# Surface scattering and the Hall coefficient of a metal film

The Hall coefficient $R$ is often used to count carriers. In a thin film, collisions with the surfaces change it by a factor $A=R/R_0$, where $R_0$ is the bulk value. The curves come from a classical weak-field transport model with one spherical band and a single relaxation time.

Panel (a) takes surfaces that erase an electron's in-plane velocity. Grazing electrons keep their velocity longer than steep ones, and this spread raises $A$. Each flight also ends at a definite wall, which cuts off long flights and lowers $A$.

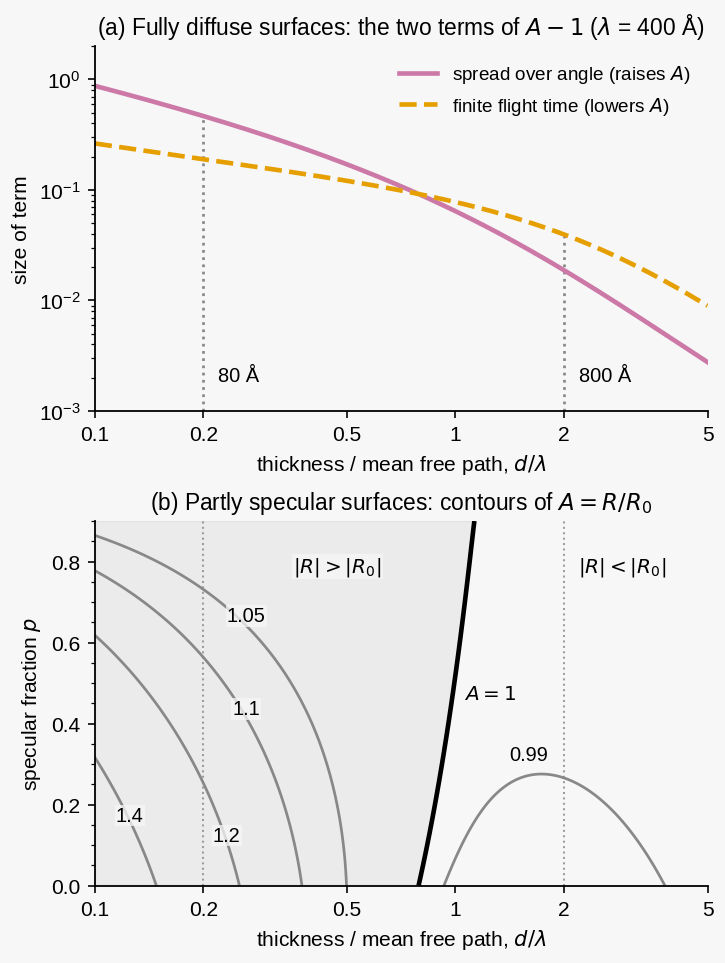

Read from panel (a), to within a few percent per curve, with $d$ the thickness and $\lambda$ the mean free path:

| $d/\lambda$ | Spread (pink) | Flight time (orange) | Orange / pink | $A-1$ = pink − orange |
|---|---|---|---|---|
| 0.2 | 0.47 | 0.19 | 0.4 | +0.28 |
| 0.5 | 0.17 | 0.12 | 0.7 | +0.05 |
| 1 | 0.065 | 0.078 | 1.2 | −0.013 |
| 2 | 0.019 | 0.040 | 2.1 | −0.021 |
| 5 | 0.0028 | 0.0090 | 3.2 | −0.006 |

**The ratio.** On a logarithmic axis, the vertical gap between the curves shows their ratio. To the right of the crossing it widens, but ever more slowly: in thick films both terms fall as $1/d^2$, so the ratio levels off, near 3.4.

**The difference.** The Hall coefficient responds to the difference, which is negative past the crossing. Of the three rows there, 2 lies furthest below bulk. By 5 most of that shortfall has gone, because both terms fade. The bottom edge of panel (b) confirms this: the 0.99 contour encloses the rows for 1 and 2 but leaves out 5.

**The surface.** Moving up panel (b) lets a fraction $p$ of electrons reflect like light from a mirror, with the same $p$ at every angle. Read the height at which the 0.99 arch closes. Above that $p$, no thickness drawn lowers $|R|$ by as much as 1%. Follow the same height left to the 80 Å line: $A$ is still close to 1.2, so a carrier count based on the bulk formula would come out about one sixth too low.